Equivalent time of a rounded spike anneal

Dopant diffuses along x in a uniform crystal while the temperature T(t) passes through a maximum Tp at t = 0. Temperatures are absolute, kB is Boltzmann's constant, and exp and ln have base e. The diffusivity depends on temperature alone, through the Arrhenius law D(T) = D0 exp(−E/(kB T)), with constant D0 > 0 and E > 0. Near its maximum the temperature is T = Tp − a t²/2, where the curvature a > 0 has the unit K/s². The problems replace this anneal by a hold at Tp of equal effect.

Problem 1. One number for the whole anneal

The concentration C(x, t) obeys ∂C/∂t = D(T(t)) ∂²C/∂x². Show that the final profile depends on the temperature history through a single integral. Find the final width of a buried Gaussian layer that stays far enough from all surfaces for the crystal to be treated as infinite.

Solution. Let the anneal start at ti, and define

θ(t) = ∫ D(T(t′)) dt′, from ti to t.

Because D is positive, θ increases with t and can replace it as the clock. The chain rule gives ∂C/∂t = D ∂C/∂θ. Dividing the diffusion equation by D leaves

∂C/∂θ = ∂²C/∂x².

The temperature history has dropped out of the equation. The final profile follows from the initial one and from the final value of θ, the thermal budget Θ, which has the unit of an area.

For a layer of dose Q and initial standard deviation σ0, try

C = Q/√(2πs) · exp(−x²/(2s)), with s = σ0² + 2θ.

Differentiation gives ∂C/∂θ = 2 ∂C/∂s = C (x²/s² − 1/s), and ∂²C/∂x² is the same expression. The trial profile therefore solves the equation and has the right initial form. Its final standard deviation is

σ = √(σ0² + 2Θ).

A hold at Tp for a time t_eq has the budget D(Tp) t_eq. It yields the same final profile as the spike if

t_eq = Θ/D(Tp).

This is the equivalent time.

Problem 2. The diffusivity near the peak

Express D(T)/D(Tp) on the parabola, and find its leading form for small t.

Solution. Put λ = E/(kB Tp), a pure number. Since 1/T − 1/Tp = (Tp − T)/(T Tp),

D(T)/D(Tp) = exp[−λ (Tp − T)/T].

The numerator Tp − T equals a t²/2, which is already of second order in t. To that order the T in the denominator may be replaced by Tp. Hence

D(T)/D(Tp) ≈ exp(−t²/(2τ²)), with τ = √(kB Tp²/(E a)).

A parabola in temperature has become a Gaussian in diffusivity, with standard deviation τ in time.

Problem 3. The leading budget and its error

Integrate the Gaussian of Problem 2. Then bound the error against the Arrhenius law integrated over the whole parabola, from T = 0 up to Tp and back to T = 0.

Solution. The area under exp(−t²/(2τ²)) over all t is τ√(2π). The leading budget is therefore

Θ0 = D(Tp) √(2π kB Tp²/(E a)),

and the leading equivalent time is

t_eq = √(2π kB Tp²/(E a)).

For the error, let t0 = √(2Tp/a) be the time at which the parabola reaches T = 0. Introduce w, with the sign of t, through w² = (Tp − T)/T. Then t = t0 w/√(1 + w²) and dt = t0 (1 + w²)^(−3/2) dw. The budget of the whole parabola becomes

Θpar = D(Tp) t0 ∫ exp(−λw²) (1 + w²)^(−3/2) dw, over all w.

As a function of y = w², the factor (1 + y)^(−3/2) is convex, so it lies on or above its tangent at y = 0. It is also at most 1 for y ≥ 0:

1 − 3w²/2 ≤ (1 + w²)^(−3/2) ≤ 1.

The two integrals needed are ∫ exp(−λw²) dw = √(π/λ) and ∫ w² exp(−λw²) dw = √(π/λ)/(2λ). Since D(Tp) t0 √(π/λ) is the same as Θ0,

1 − 3/(4λ) < Θpar/Θ0 < 1.

The leading formula overestimates the budget of the full parabola, by a fraction of Θ0 smaller than 3/(4λ). The curvature does not enter this bound. As λ grows without limit, the ratio tends to 1.

Problem 4. A rounded cap between straight ramps

Let the parabola hold only down to T1 = Tp − Δ. Below T1 the temperature follows the tangent lines of the parabola, starting from and returning to a base temperature Tb, with 0 < Tb < T1. Bound the budget Θ of this complete spike, and find how it depends on a if Tp, Δ and Tb are fixed.

Solution. The cap ends at t = ±t1, with t1 = √(2Δ/a). The slope there has the magnitude r = a t1 = √(2aΔ), which is the ramp rate.

First, the ramps. Together they contribute (2/r) ∫ D(T) dT, from Tb to T1. The Arrhenius law gives dD/dT = D E/(kB T²), which is at least D E/(kB T1²) for T ≤ T1. Thus D ≤ (kB T1²/E) dD/dT, and integration yields

Θramps < 2 kB T1² D(T1)/(E r).

Define q = λΔ/T1, so that D(T1) = D(Tp) exp(−q). Division by Θ0 gives

Θramps/Θ0 < ρ, with ρ = (T1/Tp)^(3/2) exp(−q)/√(πq).

Next, the cap. It lacks the parts of the parabola with w² > Δ/T1. By the upper bound of Problem 3, these parts hold less than Θ0 erfc(√q), where erfc is the complementary error function. The cap itself holds less than Θ0. Altogether,

1 − 3/(4λ) − erfc(√q) < Θ/Θ0 < 1 + ρ.

Both bounds tend to 1 when λ and q grow without limit. The number q is the drop in ln D between the peak and the joint.

Finally, the curvature. In terms of u = t√a the cap is T = Tp − u²/2, and the ramps have the slope √(2Δ) in u. The temperature curve as a function of u thus contains no a. Since dt = du/√a, the complete budget Θ is proportional to 1/√a, as Θ0 is, and Θ/Θ0 does not depend on a.

Problem 5. Curvature against peak temperature

A small rise dTp of the peak is to be offset by a change da of the curvature, so that Θ0 stays the same. Find da/a.

Solution. The logarithm of the leading budget is

ln Θ0 = −E/(kB Tp) + ln Tp − (1/2) ln a + constant.

Its differential is

dΘ0/Θ0 = (λ + 1) dTp/Tp − (1/2) da/a.

Setting this to zero gives

da/a = 2(λ + 1) dTp/Tp.

The peak temperature enters with the weight λ + 1, the curvature with the weight 1/2.

Problem 6. Boron in silicon with a tenfold range of curvature

A buried boron layer in silicon has σ0 = 5 nm. It is annealed by spikes with Tp = 1300 K and curvatures of 20, 60 and 200 K/s². The cap joins the ramps at Δ = 100 K below the peak, and the base temperature is Tb = 800 K. Treat the boron as a model dopant with the assumed values D0 = 1 cm²/s and E = 3.5 eV. Find the equivalent times, budgets and final widths. Then find the curvature that gives σ = 6 nm.

Solution. The numbers below belong to this model. First,

λ = E/(kB Tp) = 31.2,
D(Tp) = 2.70 × 10⁻¹⁴ cm²/s.

The formulas of Problems 3 and 1 then give:

a (K/s²) | t_eq (s) | Θ0 (nm²) | σ (nm)
20 | 3.62 | 9.76 | 6.67
60 | 2.09 | 5.64 | 6.02
200 | 1.14 | 3.09 | 5.58

From the first row to the last, the curvature rises tenfold, and the equivalent time and the budget fall by the factor √10 = 3.16. The broadening σ − σ0 falls by the smaller factor 2.87. The reason is the identity σ − σ0 = 2Θ0/(σ + σ0): the larger budget also has the larger denominator.

Next, the complete budget. The joint lies at T1 = 1200 K, so q = 2.60. Problem 4 places Θ/Θ0 between 0.954 and 1.02. Numerical integration of the Arrhenius law over the cap and both ramps gives Θ/Θ0 = 0.980, the same at both ends of the curvature range. With this complete budget the final widths at the smallest and the largest curvature are 6.64 nm and 5.57 nm, in place of the leading values 6.67 nm and 5.58 nm.

For the target width, Problem 1 requires the budget

Θ0 = (σ² − σ0²)/2 = 5.50 nm².

Solving the leading formula for the curvature gives

a = 2π kB Tp² D(Tp)²/(E Θ0²) = 63.0 K/s²,

which lies inside the given range. By Problem 5, each kelvin of extra peak temperature calls, to first order, for 4.96 percent more curvature to keep this budget.

The final width σ that follows from the leading budget is plotted against the curvature a for three peak temperatures, with σ0 = 5 nm, D0 = 1 cm²/s and E = 3.5 eV held fixed. Each curve falls as the curvature rises, and most steeply at small curvature. The curve for Tp = 1300 K meets the target width at 63.0 K/s², and a hotter peak moves this crossing to a larger curvature.

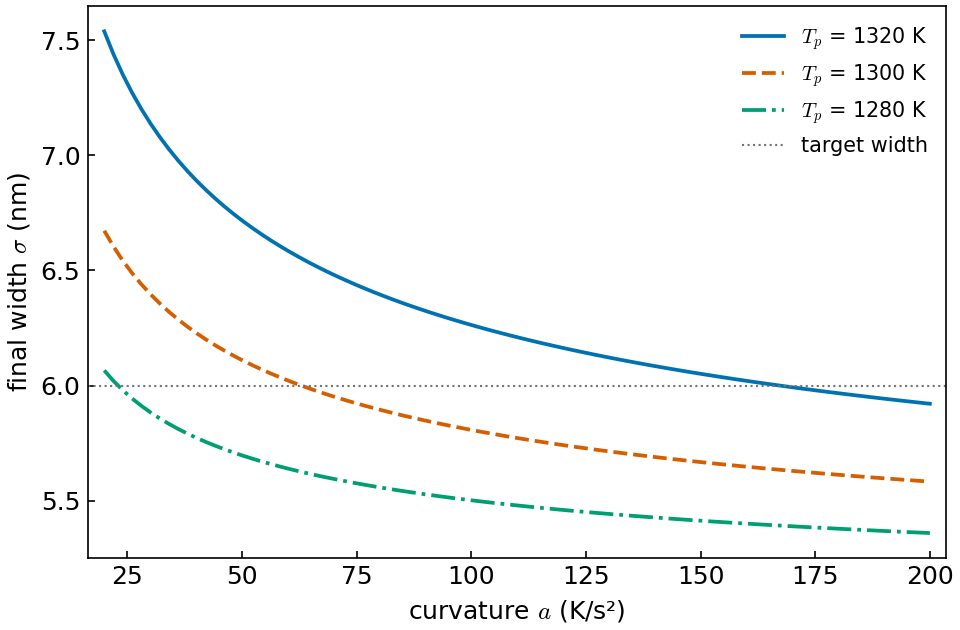

At fixed peak temperature, the model spike is thus replaced to leading order by a hold at Tp of duration

t_eq = √(2π kB Tp²/(E a)),

and halving this duration takes four times the curvature.